## Hubbard-I parameters from four band edges

### The problem

Consider a single band of electrons, a model of a doped narrow-band oxide, with the Hamiltonian

$$
H=\sum_{i,j,\sigma}t_{ij}\,c^\dagger_{i\sigma}c_{j\sigma}+U\sum_i n_{i\uparrow}n_{i\downarrow}.
$$

The hopping $t_{ij}$ is real and symmetric, $t_{ii}=0$, and $U>0$. We set $\hbar=1$ and measure the energy $\omega$ and the chemical potential $\mu$ from the on-site level. The band energies $\varepsilon_{\mathbf k}$ have the semicircular density, per site and spin,

$$
\rho_0(\varepsilon)=\frac{2}{\pi D^2}\sqrt{D^2-\varepsilon^2},\qquad |\varepsilon|\le D .
$$

The state is homogeneous, paramagnetic, free of currents and at zero temperature. Each spin direction has the density $m$ per site, with $0<m<1$, so $m$ is also the opposite-spin density seen by an electron. The hole concentration relative to half filling is $q=1-2m$. The spectrum is taken to be that of the Hubbard-I decoupling defined below, and all inferred values are those of this model.

The combined electron removal and addition spectrum consists of two bands. Their edges $x_1<x_2<x_3<x_4$, measured from the chemical potential, are listed in the table. The values were made for this exercise and rounded as data are.

| Edge | Symbol | Energy (eV) |
|---|---|---|
| bottom of lower band | $x_1$ | −0.78 |
| top of lower band | $x_2$ | 0.41 |
| bottom of upper band | $x_3$ | 2.57 |
| top of upper band | $x_4$ | 3.38 |

The errors of the four readings are independent, with zero mean and a common standard deviation $\sigma_x$ of 0.01 eV. The task is to find $D$, $U$, $q$ and $\mu$ with their uncertainties, to test whether the data are consistent with the model, and to compare the volume of its Fermi surface with the electron density.

### From the parameters to the spectrum

Retarded Green functions obey $\omega\langle\langle A;B\rangle\rangle=\langle\{A,B\}\rangle+\langle\langle[A,H];B\rangle\rangle$, where $\omega$ has an infinitesimal positive imaginary part. Let $\bar\sigma$ be the spin opposite to $\sigma$, and define $G_{ij}=\langle\langle c_{i\sigma};c^\dagger_{j\sigma}\rangle\rangle$ and $\Gamma_{ij}=\langle\langle n_{i\bar\sigma}c_{i\sigma};c^\dagger_{j\sigma}\rangle\rangle$. Then

$$
\omega G_{ij}=\delta_{ij}+\sum_l t_{il}G_{lj}+U\Gamma_{ij},
$$

$$
(\omega-U)\Gamma_{ij}=m\,\delta_{ij}+\sum_l t_{il}\langle\langle n_{i\bar\sigma}c_{l\sigma}+(c^\dagger_{i\bar\sigma}c_{l\bar\sigma}-c^\dagger_{l\bar\sigma}c_{i\bar\sigma})c_{i\sigma};c^\dagger_{j\sigma}\rangle\rangle .
$$

The Hubbard-I decoupling replaces the opposite-spin operators in the last sum by their averages. The factor $n_{i\bar\sigma}$ becomes $m$, and the bracket becomes zero because no current flows. After Fourier transformation, with $\varepsilon=\varepsilon_{\mathbf k}$, the equations read $\omega G=1+\varepsilon G+U\Gamma$ and $(\omega-U)\Gamma=m(1+\varepsilon G)$. Eliminating $\Gamma$ gives

$$
G(\mathbf k,\omega)=\frac{1}{1/G_{\rm at}(\omega)-\varepsilon},\qquad G_{\rm at}(\omega)=\frac{1-m}{\omega}+\frac{m}{\omega-U}. \tag{1}
$$

With $\omega_0=(1-m)U$ this is a ratio of polynomials,

$$
G=\frac{\omega-\omega_0}{p(\omega,\varepsilon)},\qquad p(\omega,\varepsilon)=\omega(\omega-U)-\varepsilon(\omega-\omega_0). \tag{2}
$$

The two roots of $p$ are the Hubbard-I bands,

$$
E_\pm(\varepsilon)=\frac{U+\varepsilon\pm S(\varepsilon)}{2},\qquad S^2=(U-\varepsilon)^2+4U\varepsilon m=U^2+\varepsilon^2-2qU\varepsilon, \tag{3}
$$

with $S>0$. Their weights, the residues of $G$, are

$$
Z_\pm(\varepsilon)=\pm\frac{E_\pm-\omega_0}{S}=\frac12\mp\frac{qU-\varepsilon}{2S}=\frac{\partial E_\pm}{\partial\varepsilon}. \tag{4}
$$

Since $S^2=(qU-\varepsilon)^2+U^2(1-q^2)$ and $|q|<1$, both weights lie strictly between 0 and 1. Both bands therefore rise monotonically with $\varepsilon$, and their edges correspond to $\varepsilon=\pm D$.

The value $p(\omega_0,\varepsilon)=-m(1-m)U^2$ is negative and independent of $\varepsilon$. Hence $E_-<\omega_0<E_+$ throughout the zone, and a gap separates the bands for any $U>0$. Its width is

$$
\Delta=E_+(-D)-E_-(D)=\tfrac12\left[S(-D)+S(D)\right]-D,
$$

which for $U\ll D$ becomes $U^2(1-q^2)/2D$ to leading order. In the opposite limit $U\gg D$, equations (3) and (4) give

$$
E_-\simeq(1-m)\varepsilon,\qquad E_+\simeq U+m\varepsilon,\qquad Z_-\simeq1-m,\qquad Z_+\simeq m. \tag{5}
$$

### From the edges to the parameters

The edges $x_1$ and $x_3$ are $E_\mp(-D)-\mu$, and the edges $x_2$ and $x_4$ are $E_\mp(D)-\mu$. By (3), the sums of edges that belong to the same $\varepsilon$ contain no square root:

$$
x_1+x_3=U-D-2\mu,\qquad x_2+x_4=U+D-2\mu .
$$

The corresponding differences are $P=x_3-x_1=S(-D)$ and $Q=x_4-x_2=S(D)$, so that

$$
P^2=U^2+D^2+2qUD,\qquad Q^2=U^2+D^2-2qUD .
$$

Adding and subtracting within each pair of equations, and writing $X$ for the mean of the four edges, we obtain

$$
\begin{aligned}
D&=\tfrac12(x_2-x_1+x_4-x_3), & U^2&=\tfrac12(P^2+Q^2)-D^2,\\
q&=\frac{P^2-Q^2}{4UD}, & \mu&=\tfrac12U-X .
\end{aligned} \tag{6}
$$

The first relation says that the band widths $w_1=x_2-x_1$ and $w_2=x_4-x_3$ add up to the bare width $2D$, whatever $U$ and $q$ are. Substituting $P=w_1+\Delta$ and $Q=w_2+\Delta$ into (6) gives

$$
U^2=\Delta(\Delta+2D)+\tfrac14(w_1-w_2)^2,\qquad 1-q^2=\frac{\Delta(\Delta+2D)\,w_1w_2}{U^2D^2}.
$$

Both expressions are positive when the widths and the gap are positive. Any four ordered edges thus determine one admissible parameter set with $U>0$ and $|q|<1$. Reproducing the edges is consequently no test of the model; the test will come from the electron count.

### How the errors carry through

We work to first order in the errors $dx_i$. A function $f$ of the edges then has the variance $\sigma_f^2=\sigma_x^2\sum_i(\partial f/\partial x_i)^2$, and the covariance of two functions is $\sigma_x^2$ times the scalar product of their gradients. The gradients of $P$, $Q$, $D$ and $X$ are

$$
(-1,0,1,0),\qquad(0,-1,0,1),\qquad\tfrac12(-1,1,-1,1),\qquad\tfrac14(1,1,1,1).
$$

They are mutually orthogonal. These four quantities are therefore uncorrelated, with variances $2\sigma_x^2$, $2\sigma_x^2$, $\sigma_x^2$ and $\sigma_x^2/4$; in particular $\sigma_D=\sigma_x$.

Differentiating (6) gives

$$
dU=\frac{P\,dP+Q\,dQ-2D\,dD}{2U},\qquad dq=A-q\frac{dU}{U}-q\frac{dD}{D},\qquad A=\frac{P\,dP-Q\,dQ}{2UD}. \tag{7}
$$

With $P^2+Q^2=2(U^2+D^2)$, and because $U$ is uncorrelated with $X$, it follows that

$$
\sigma_U^2=\sigma_x^2\left(1+\frac{2D^2}{U^2}\right),\qquad \sigma_\mu^2=\frac{\sigma_U^2+\sigma_x^2}{4}=\frac{\sigma_x^2}{2}\left(1+\frac{D^2}{U^2}\right). \tag{8}
$$

The variance of $q$ requires the moments

$$
\langle A^2\rangle=\sigma_x^2\frac{U^2+D^2}{U^2D^2},\qquad \langle A\,dU\rangle=\frac{2q\sigma_x^2}{U},\qquad \langle dU\,dD\rangle=-\frac{D\sigma_x^2}{U},
$$

together with $\langle A\,dD\rangle=0$, where the brackets now denote averages over the errors. Collecting the terms in the square of $dq$ yields

$$
\sigma_q^2=\sigma_x^2\left[\frac{1+q^2}{D^2}+\frac{1-5q^2}{U^2}+\frac{2q^2D^2}{U^4}\right],\qquad \sigma_m=\tfrac12\sigma_q. \tag{9}
$$

For $U\gg D$ these errors approach $\sigma_U=\sigma_x$ and $\sigma_q=\sigma_x\sqrt{1+q^2}/D$, so the precision of the doping is set by the ratio of the reading error to the band width. For $U\ll D$ the error of $U$ grows as $\sqrt2\,\sigma_xD/U$, and the inversion becomes ill conditioned.

Equations (6), (8) and (9) give the following solution.

| Parameter | Value | Standard deviation |
|---|---|---|
| half width $D$ (eV) | 1.000 | 0.010 |
| interaction $U$ (eV) | 3.004 | 0.011 |
| hole concentration $q$ | 0.200 | 0.011 |
| density per spin $m$ | 0.400 | 0.005 |
| chemical potential $\mu$ (eV) | 0.107 | 0.007 |

### The bias of the large-$U$ reading

Reading the same data with the limiting bands (5) identifies the interaction with the distance between the band midpoints, and the doping with the relative difference of the widths:

$$
U_\infty=\frac{P+Q}{2},\qquad q_\infty=\frac{w_1-w_2}{w_1+w_2}=\frac{P-Q}{2D}.
$$

Inserting these definitions into (6) gives

$$
U^2=U_\infty^2-D^2(1-q_\infty^2),\qquad q=q_\infty\frac{U_\infty}{U}.
$$

Since $|q_\infty|<1$, the midpoint distance overestimates $U$. Here $U_\infty$ is 3.16 eV, too large by 0.16 eV, or 14 standard deviations. The estimate $q_\infty$ is 0.190 and lies within one standard deviation of $q$. At the stated precision, the limiting bands (5) are not sufficient to determine the interaction.

The full bands (3) bend away from each other on both sides of $\varepsilon=0$, where they touch the straight limiting bands (5); both pairs are plotted from the chemical potential for the inferred $U$ of 3.004 eV and $q$ of 0.200. At $\varepsilon=\pm D$ the lower band reaches the given edges below its straight line, and the upper band reaches them above its own. These displacements move the band midpoints apart by the 0.16 eV that the large-$U$ reading wrongly adds to the interaction.

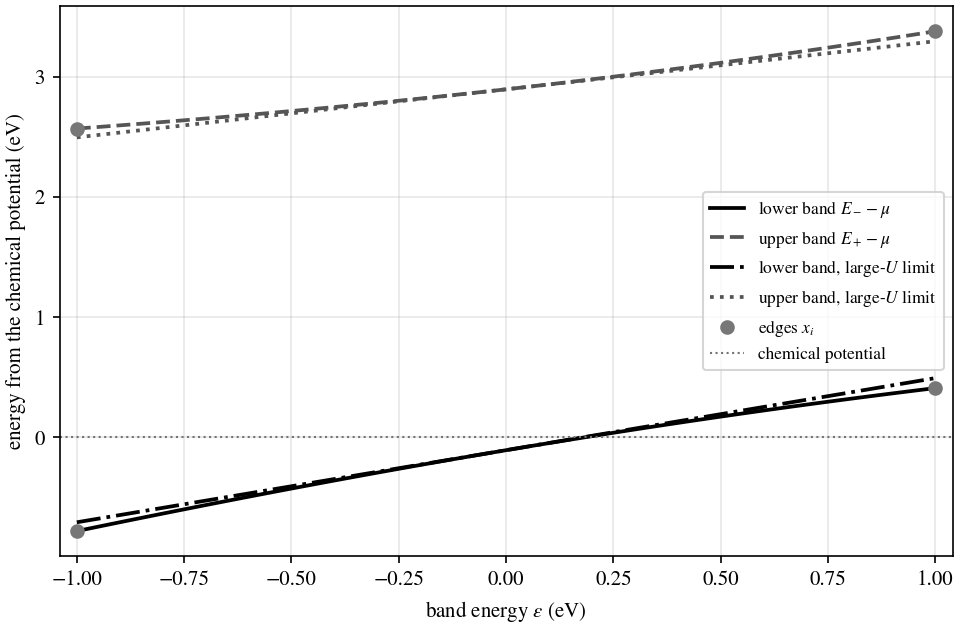

### The Fermi surface and the electron count

Because $x_1<0<x_2$, the chemical potential lies inside the lower band, and the model is a metal. Its Fermi surface is $\varepsilon_{\mathbf k}=\varepsilon_F$, where $p(\mu,\varepsilon_F)=0$. The factorization $p=(\omega-E_-)(\omega-E_+)$ gives $p(\mu,-D)=x_1x_3$ and $p(\mu,D)=x_2x_4$. As $p$ is linear in $\varepsilon$, its zero follows by interpolation between these two values:

$$
y\equiv\frac{\varepsilon_F}{D}=\frac{x_1x_3+x_2x_4}{x_1x_3-x_2x_4},\qquad dy=\frac{1-y^2}{2}\left(\frac{dx_1}{x_1}-\frac{dx_2}{x_2}+\frac{dx_3}{x_3}-\frac{dx_4}{x_4}\right). \tag{10}
$$

The data give for $y$ the value 0.183 ± 0.014, and the pole on the Fermi surface has the weight $Z_F=Z_-(\varepsilon_F)$, equal to 0.570.

So far $m$ has been inferred from the positions of the bands. It must also equal the occupied spectral weight per spin. With $\xi=\varepsilon/D$, $u=U/D$, $s=\sqrt{u^2+\xi^2-2qu\xi}$ and $\varphi(\xi)=(2/\pi)\sqrt{1-\xi^2}$, this weight is

$$
N=\int_{-1}^{y}\varphi(\xi)\,Z_-\,d\xi,\qquad Z_-=\frac12+\frac{qu-\xi}{2s}. \tag{11}
$$

The model requires the residual $r=N-m$ to vanish. No free parameter remains, so this condition tests the data.

The error of $r$ includes that of $m=(1-q)/2$, which comes from the same readings. Differentiating the upper limit and the integrand of (11), we find

$$
dr=\varphi(y)Z_F\,dy+I_u\,du+\left(I_q+\tfrac12\right)dq,\qquad du=\frac{dU-u\,dD}{D}, \tag{12}
$$

$$
I_u=\int_{-1}^{y}\varphi\,\frac{u\xi(1-q^2)}{2s^3}\,d\xi,\qquad I_q=\int_{-1}^{y}\varphi\,\frac{u^2(u-q\xi)}{2s^3}\,d\xi .
$$

Numerical integration gives -0.0090 for $I_u$ and 0.287 for $I_q$. Equations (7), (10) and (12) then determine the sensitivity of each result to each edge.

| Derivative | $i=1$ | $i=2$ | $i=3$ | $i=4$ |
|---|---|---|---|---|
| $\partial U/\partial x_i$ | -0.39 | -0.66 | 0.72 | 0.33 |
| $\partial q/\partial x_i$ (1/eV) | -0.43 | 0.44 | 0.61 | -0.62 |
| $\partial y/\partial x_i$ (1/eV) | -0.62 | -1.18 | 0.19 | -0.14 |
| $\partial r/\partial x_i$ (1/eV) | -0.57 | -0.06 | 0.53 | -0.53 |

The occupied weight $N$ is 0.399, and the residual is -0.001 ± 0.009. It is smaller in magnitude than its standard deviation, so the data pass the test.

A misplaced energy zero, which adds the same amount $\eta$ to all four edges, leaves $D$, $U$ and $q$ unchanged by (6) and lowers the inferred $\mu$ by $\eta$. Since $d\mu=Z_F\,d\varepsilon_F$ at fixed $D$, $U$ and $q$, it changes the residual by $-\rho_0(\varepsilon_F)\,\eta$ to first order. The electron count is thus also sensitive to the zero of the energy scale.

### The Luttinger volume

The fraction of the Brillouin zone enclosed by the Fermi surface is

$$
V=\int_{-1}^{y}\varphi(\xi)\,d\xi=\frac12+\frac{y\sqrt{1-y^2}+\arcsin y}{\pi}.
$$

From $dV=\varphi(y)\,dy$ and (10), its standard deviation is

$$
\sigma_V=\frac{\sigma_x}{\pi}\,(1-y^2)^{3/2}\left(\sum_{i=1}^4\frac1{x_i^2}\right)^{1/2}.
$$

The edge nearest to the chemical potential, here $x_2$, makes the largest contribution. The result for $V$ is 0.616 ± 0.008.

Luttinger's theorem states that $V=m$ for a paramagnetic Fermi liquid at zero temperature. In the Hubbard-I metal with $\mu$ in the lower band, each enclosed momentum holds the weight $Z_-<1$ and the momenta outside hold none. Equation (11) with $N=m$ therefore implies $V>m$, in violation of the Luttinger relation. For $U\gg D$ and $m<1/2$, the weights (5) give $V=m/(1-m)$, which at the inferred density would be 0.667.

At the inferred parameters the excess $V-m$ is 0.215. Whatever the correlation between $V$ and $m$, the standard deviation of their difference cannot exceed $\sigma_V+\sigma_m$, which is 0.014. The Fermi surface of the fitted model thus exceeds the Luttinger volume by more than ten standard deviations.